## Lift force on a conducting sphere touching an electrode

A tungsten particle of diameter 2000 nm rests on a conducting mask coating in vacuum. Treat it as an ideally conducting sphere of radius $R$ touching the plane $z=0$. Both are at zero potential, without a contact potential difference. Far away the field is $E\hat z$ with $E>0$, and lift is positive along $+z$.

### An attempt that is wrong

**The force obtained here is wrong; the charge is right.** In the potential $-Ez$, the sphere alone needs a charge $q_1=4\pi\varepsilon_0R^2E$ and a dipole $p_1=4\pi\varepsilon_0R^3E$ at its centre.

The plane mirrors a source $(q_n,p_n)$ at $z=R/n$ into $(-q_n,p_n)$ at $z=-R/n$. This lies at $d_n=R(n+1)/n$ from the sphere's centre, so its image in the sphere lies at $z=R/(n+1)$, with

$$q_{n+1}=\frac{R}{d_n}q_n-\frac{R}{d_n^2}p_n,\qquad p_{n+1}=\frac{R^3}{d_n^3}p_n .$$

Hence $q_n=q_1/n^2$, $p_n=p_1/n^3$ and

$$Q=\sum_{n\ge1} q_n=4\pi\varepsilon_0R^2E\,\zeta(2).$$

"The field $E$ acts on this charge, so $F=QE=4\pi\varepsilon_0R^2E^2\zeta(2)$."

### The symptom

Let $E_z$ be the field on the plane. The disturbance falls as $r^{-3}$, so Gauss's law and the Maxwell stress, applied to the half-space, give

$$Q=\varepsilon_0\!\int(E-E_z)\,dA,\qquad F=\frac{\varepsilon_0}{2}\!\int(E^2-E_z^2)\,dA .$$

Therefore

$$QE-F=\frac{\varepsilon_0}{2}\int(E-E_z)^2\,dA .$$

$F=QE$ would require $E_z=E$ over the whole plane, and then $Q=0$. This contradicts the charge just found.

### The faulty line

The faulty line is $F=QE$. It omits the field of the mirror sources below the plane, which acts on the sphere's charge.

### The mended derivation

With $x=\rho/R$, where $\rho$ is the distance from the contact point, the sources and their mirror images give

$$\frac{E_z}{E}=1+2S(x),\qquad S=\sum_{n\ge1}g(nx),\qquad g(u)=\frac{1-2u^2}{(1+u^2)^{5/2}} .$$

Thus $QE-F=4\pi\varepsilon_0R^2E^2\,J$ with $J=\int_0^\infty S^2x\,dx$.

Where on the plane does the field depart from the uniform value $E$ that $F=QE$ would require? The plot shows $E_z/E$ against $x=\rho/R$, a profile that is the same for every $R$ and $E$. The field is almost completely screened around the contact point, is still only 0.15 of $E$ at $\rho=R$, and approaches $E$ several radii away.

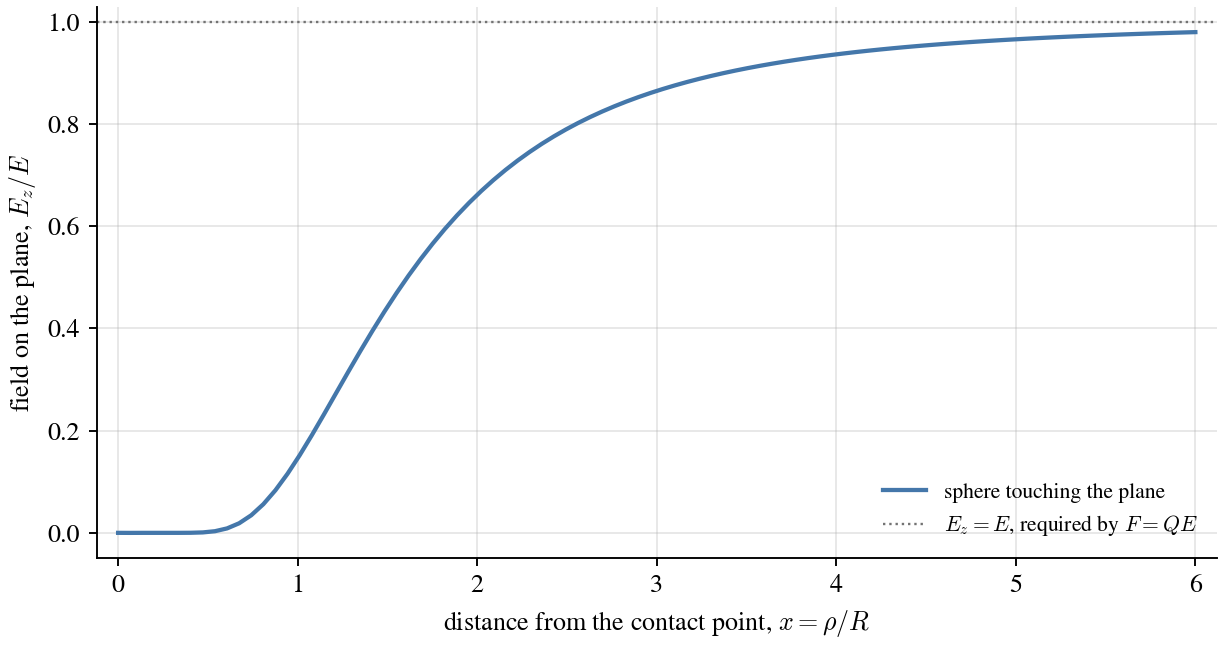

Insert $g(u)=-\int_0^\infty t^2e^{-ut}J_0(t)\,dt$, sum the geometric series and set $y=1/x$, $t=sy$:

$$S=-y^3H(y),\qquad H(y)=\int_0^\infty s\,h(s)J_0(sy)\,ds,\qquad h(s)=\frac{s}{e^s-1}.$$

Integration by parts gives $yH=-\int_0^\infty s\,h'(s)J_1(sy)\,ds$. Parseval's theorem for the Hankel transform then yields

$$J=\int_0^\infty y^3H^2\,dy=\int_0^\infty s\,h'(s)^2\,ds .$$

Write $b=1/(e^s-1)$. From $b'=-b-b^2$ follows $b'''=b'-6b'^2$, and with $h=sb$

$$s\,h'^2=\frac{d}{ds}\left[s^2b^2+\frac{s^2b'}{2}-\frac{s^3b''}{6}\right]+sb+\frac{s^3b'}{6}.$$

The bracket vanishes at infinity and tends to $1-\frac12-\frac13=\frac16$ at $s=0$. The last two terms integrate to $\zeta(2)$ and $-\zeta(3)$. So $J=\zeta(2)-\zeta(3)-\frac16$, and

$$\boxed{F=4\pi\varepsilon_0R^2E^2\left[\zeta(3)+\tfrac16\right]}$$

The numerical factor in front of $4\pi\varepsilon_0R^2E^2$ is 1.37, against 1.64 in the wrong attempt.

### The size of the error

For $R=$ 1000 nm and an assumed field of 10⁷ V/m, the wrong force is 1.83 × 10⁻⁸ N and the mended one 1.52 × 10⁻⁸ N. The slip overstates the lift by 3.07 × 10⁻⁹ N, or 20.2 percent of the mended value. This percentage is independent of $R$ and $E$, since both forces scale as $R^2E^2$.